In a flat graphene sheet, each carbon atom has three equivalent bonds, and electrons hop equally easily along all of them. Each atom contributes a p orbital standing upright on the sheet, and neighbouring orbitals overlap side by side. Now roll the sheet into a tube 1.36 nm across, keeping distances along the surface fixed. The orbitals point outwards like spokes, and a bond's direction begins to matter. The curves below add the consequences one at a time, in a simple model with round-number bond strengths that keeps only these outward orbitals.

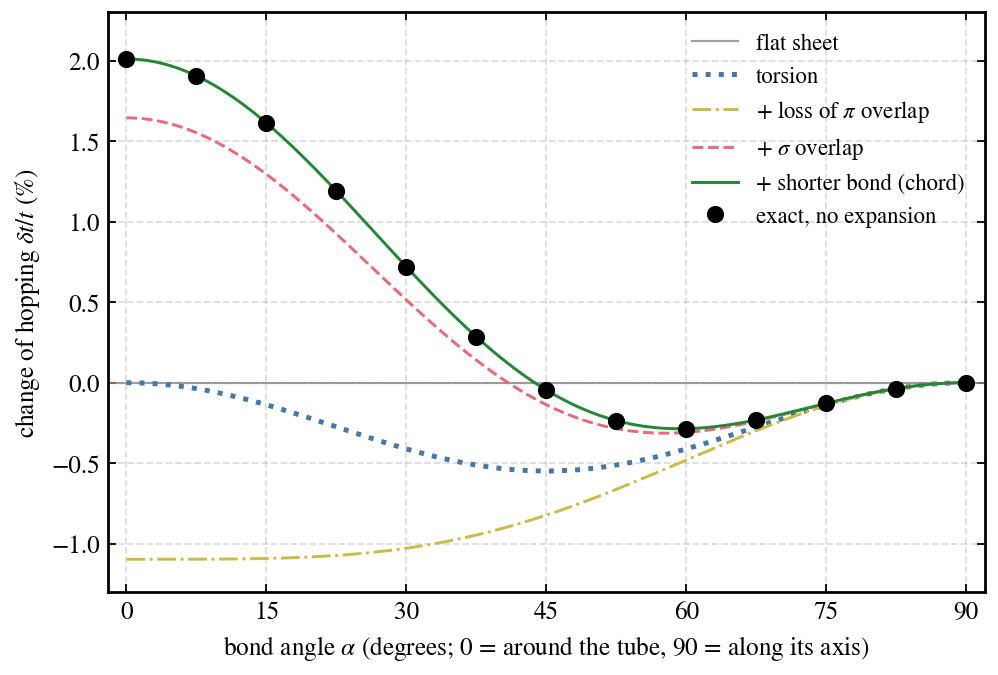

**The flat sheet** is the grey line: no change in any direction. At the right edge every curve returns to it. Along the tube's axis, neighbouring spokes are still parallel, so such a bond keeps its flat-sheet hopping.

**Twist** gives the blue dotted curve. On a slanting bond, one orbital is turned about the bond relative to the other, and the hopping falls by the factor $\cos\beta$, where $\beta$ is the twist angle. Read the depth of the dip, convert it from per cent to a fraction and set it equal to $1-\cos\beta$: the largest twist is only about 6°.

**Tilt** acts most strongly at the left edge, where there is no twist. Around the tube, the spokes splay apart, so less of each orbital stands upright on the bond. Sideways overlap is lost, and the yellow curve drops below the blue.

The inner lobes, however, now lean towards each other and overlap head-on. This lifts yellow to the red dashed curve. Compare the two steps at 0°: the rise is 2.5 times the drop. The same small tilt feeds both, so this is the ratio of head-on to sideways bond strength in the model.

**Shortening** supplies the last lift, to green. The straight line between two atoms is shorter than the arc along the surface. The black points, calculated without assuming gentle curvature, confirm the sum.

So what survives of graphene's metallic character? Take the "armchair" tube of this diameter, with one bond per atom at 0° and two at 60°. Electron states meet at zero energy, with no gap, when the three hopping contributions cancel:

$$t_0+2t_{60}\cos\varphi=0$$

Here $t_0$ and $t_{60}$ are the hoppings at those angles, and $\varphi$ is the phase of the electron wave on a slanting bond relative to the bond around the tube. In the flat sheet the hoppings are equal, so $\varphi=120^\circ$. Put in the two changes read from the green curve and you get about $120.8^\circ$.

The cancellation carries over, because the two slanting bonds remain equal; the wave that achieves it changes. Including carbon's other outer orbitals leaves the tube gapless too, but cuts this shift to less than half.